QUESTION

I am working out electron injection from an InGaAs channel through an Al₂O₃ cell oxide. If the electrons start at the conduction-band edge at the interface, the current follows exp(−B/F), with F the field in the oxide. In accumulation they sit in a quantised level above that edge. What does this add to ln J to first order, and how does the added term depend on F?

ANSWER

For emission from the ground level E₀ of a triangular well, the added term is

Δ₁ = 3BE₀/(2φF), with E₀ = a₁ [q²r²F²ħ²/(2m_z)]^(1/3), so that Δ₁ ∝ F^(−1/3).

Here a₁ = 2.338 is the magnitude of the first zero of the Airy function Ai, r = ε_ox/ε_s is the ratio of the permittivities of oxide and semiconductor, and m_z is the electron mass normal to the interface. The barrier φ is an energy, measured from the conduction-band edge of the semiconductor at the interface. The elementary charge q and the field F are positive magnitudes.

PREMISES

1. The interface is the plane z = 0, with the oxide at z > 0. The zero of energy is the semiconductor band edge at z = 0.
2. There is no charge in the oxide or at the interface, and the image force is left out. The oxide field is then uniform.
3. The well is triangular: the semiconductor field keeps its surface value F_s throughout the well.
4. The bands are parabolic, with mass m_z in the well and m_ox in the barrier.
5. The level is that of a well with an impenetrable wall, ψ(0) = 0. Leakage is then calculated at this energy. A later section replaces this premise.
6. All the current comes from the ground level, at zero wavevector along the interface.
7. The transmission is the WKB exponential, and J = A exp(−S). The prefactor A is the same function of F for both starting energies, so the change in ln J is the change in −S.
8. The oxide thickness t satisfies qFt > φ, so the electron leaves the barrier inside the oxide. Also E₀ < φ.

STEP 1: THE TWO FIELDS

With no interface charge, the normal displacement is continuous:

ε_s F_s = ε_ox F, hence F_s = rF.

In accumulation the potential energy of an electron is

U(z) = −qF_s z for z < 0,
U(z) = φ − qFz for z > 0.

The first line rises away from the interface into the semiconductor. Together with the wall at z = 0 it forms the well.

STEP 2: THE GROUND LEVEL

Let s = −z be the depth in the semiconductor. The Schrödinger equation is

−(ħ²/2m_z) ψ″ + qF_s s ψ = Eψ, s > 0.

Define a length and an energy by

ℓ = [ħ²/(2m_z qF_s)]^(1/3), W = qF_s ℓ = [q²F_s²ħ²/(2m_z)]^(1/3).

In the variable ξ = s/ℓ − E/W the equation becomes d²ψ/dξ² = ξψ. Its solution that decays for large s is Ai(ξ). The wall at s = 0 requires Ai(−E/W) = 0, and the lowest energy belongs to the first zero:

E₀ = a₁W = a₁ [q²r²F²ħ²/(2m_z)]^(1/3).

Thus E₀ ∝ F^(2/3).

STEP 3: THE TUNNELLING EXPONENT

At energy E the barrier ends where φ − qFz = E, that is at z_E = (φ − E)/(qF). The WKB exponent is

S(E) = (2/ħ) ∫₀^(z_E) √[2m_ox(φ − E − qFz)] dz.

Substituting w = φ − E − qFz, with dz = −dw/(qF), gives

S(E) = [2√(2m_ox)/(ħqF)] ∫₀^(φ−E) √w dw
= 4√(2m_ox) (φ − E)^(3/2)/(3ħqF).

For E = 0 this is B/F, with

B = 4√(2m_ox) φ^(3/2)/(3qħ).

For the subband, with u = E₀/φ,

S(E₀) = (B/F)(1 − u)^(3/2).

STEP 4: FIRST ORDER IN E₀/φ

The change in ln J is

Δ = S(0) − S(E₀) = (B/F)[1 − (1 − u)^(3/2)].

The derivative of (1 − u)^(3/2) at u = 0 is −3/2. To first order in u,

Δ₁ = (B/F)(3u/2) = 3BE₀/(2φF).

The sign is positive: starting from a higher level raises the current at a given F. Since B and φ do not depend on F, and E₀ ∝ F^(2/3), the term varies as F^(2/3)/F = F^(−1/3). Inserting B and E₀ gives

Δ₁ = 2a₁ r^(2/3) √(2m_oxφ) / (2m_z qħF)^(1/3).

Both the numerator's square root and the denominator are momenta, so Δ₁ is a pure number.

WHY THE TERM HAS THIS FORM

For a triangular barrier, raising the energy by E₀ is equivalent to cutting off the first slice of the barrier, of thickness δ = E₀/(qF). What remains has the same shape as the barrier seen from E₀. The full correction is therefore the part of the exponent that the slice contributed:

Δ = 2∫₀^δ κ(z) dz, κ(z) = κ₀√(1 − qFz/φ), κ₀ = √(2m_oxφ)/ħ.

The first-order term is Δ₁ = 2κ₀δ, which uses the decay constant at the interface for the whole slice. Within the slice κ falls from κ₀ to κ₀√(1 − u). This encloses the full correction:

Δ₁√(1 − u) < Δ < Δ₁.

First order thus overestimates the correction, by an amount these bounds limit.

WHAT HAPPENS TO THE SLOPE

Let x = 1/F. Since u ∝ x^(−2/3), du/dx = −2u/(3x). Differentiating S = Bx(1 − u)^(3/2) gives

dS/dx = B(1 − u)^(3/2) + Bx · (3/2)(1 − u)^(1/2) · 2u/(3x)
= B(1 − u)^(1/2) [(1 − u) + u]
= B√(1 − u).

A plot of ln(J/A) against 1/F therefore has the local slope −B√(1 − u). If this slope is read as that of a band-edge emitter with the same m_ox, it gives an apparent barrier φ_a with φ_a^(3/2) = φ^(3/2)√(1 − u), or

φ_a = φ(1 − u)^(1/3) ≈ φ − E₀/3 to first order.

The slope shows one third of the level energy, although the electron starts a full E₀ above the band edge. The reason is that E₀ itself moves with F.

LETTING THE WAVE INTO THE OXIDE

Premise 5 can be replaced by a finite wall. Take ψ and (1/m)dψ/dz continuous at z = 0, and let the wave enter the oxide with dψ/dz = −κ_Eψ, where κ_E = √[2m_ox(φ − E)]/ħ. This is the decay of a barrier that is flat near the interface. Writing E = eW, the well side is ψ = Ai(s/ℓ − e), and the matching condition is

Ai′(−e) = (m_z κ_E ℓ/m_ox) Ai(−e).

Follow e upwards from zero. Until −e reaches the first zero of Ai′, the left side is negative and the right side positive, so there is no solution. From that zero to e = a₁, the left side goes from zero to a positive value and the right side from a positive value to zero, so they cross. The ground level therefore lies below the hard-wall value a₁W.

Steps 3 and 4 hold for any starting energy, so 3BE/(2φF) remains the first-order term with the lower E. The power F^(−1/3) does not carry over: at fixed e, both ℓ and κ_E fall as F grows, so the matching condition cannot keep e constant. That power law belongs to the hard wall.

NUMERICAL ILLUSTRATION

Take a model cell with an InGaAs-like channel under 15 nm of Al₂O₃, at an oxide field of 0.2 V/nm. The oxide is modelled as corundum with its c axis along the field, and is given the bulk static dielectric constant parallel to c, 11.614 (compiled value, Stokey 2021). The other parameters are assumed: ε_s/ε₀ = 14, m_z = 0.04 mₑ, m_ox = 0.2 mₑ and φ = 2.5 eV, where mₑ is the free-electron mass. The results are those of this model.

Field and level:
r = 0.830
F_s = 0.166 V/nm
E₀ = 0.695 eV
u = E₀/φ = 0.278

The band-edge barrier ends at φ/(qF) = 12.5 nm, inside the oxide, as premise 8 requires.

Exponent:
B = 12.1 V/nm
B/F = 60.4
Δ₁ = 3BE₀/(2φF) = 25.2
Δ with the full 3/2 power = 23.3

The first-order term exceeds the full correction by 1.84. In the current itself, this is a factor of 6.29.

The local slope of ln(J/A) against 1/F is −10.3 V/nm, which would be read as a barrier of 2.24 eV.

With the finite wall, the matching condition gives e = 1.70 and a level at 0.506 eV. The first-order term becomes 18.3, and the full correction 17.4. For this model cell, replacing the hard wall lowers the full correction to ln J by 5.95, more than the truncation to first order changes it.

The plot below shows the term added to ln J against the oxide field F, with the other parameters of the model cell held fixed; the vertical line marks the field used above, 0.2 V/nm. The first-order term Δ₁ falls slowly, as F^(−1/3), and the full hard-wall correction lies below it by a gap that widens with F. The full correction with the finite wall is the lowest of the three throughout.

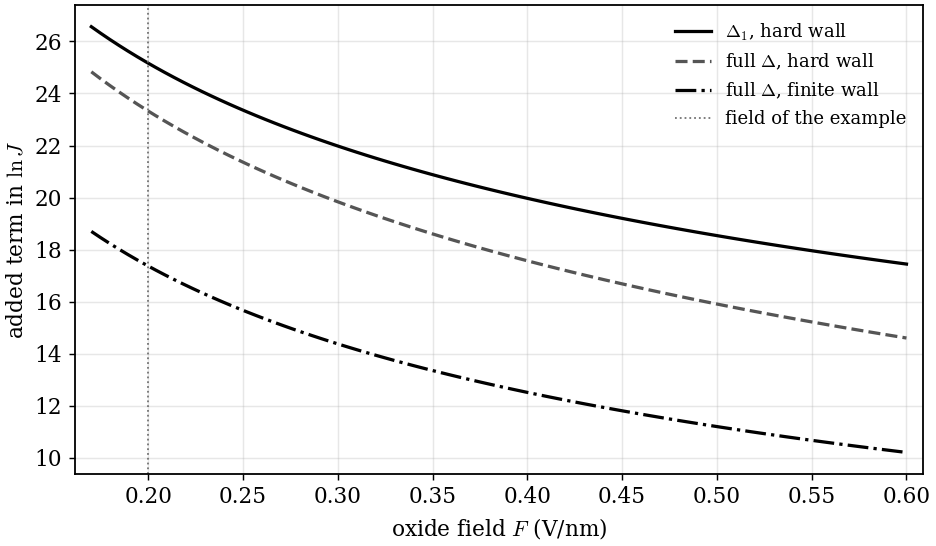

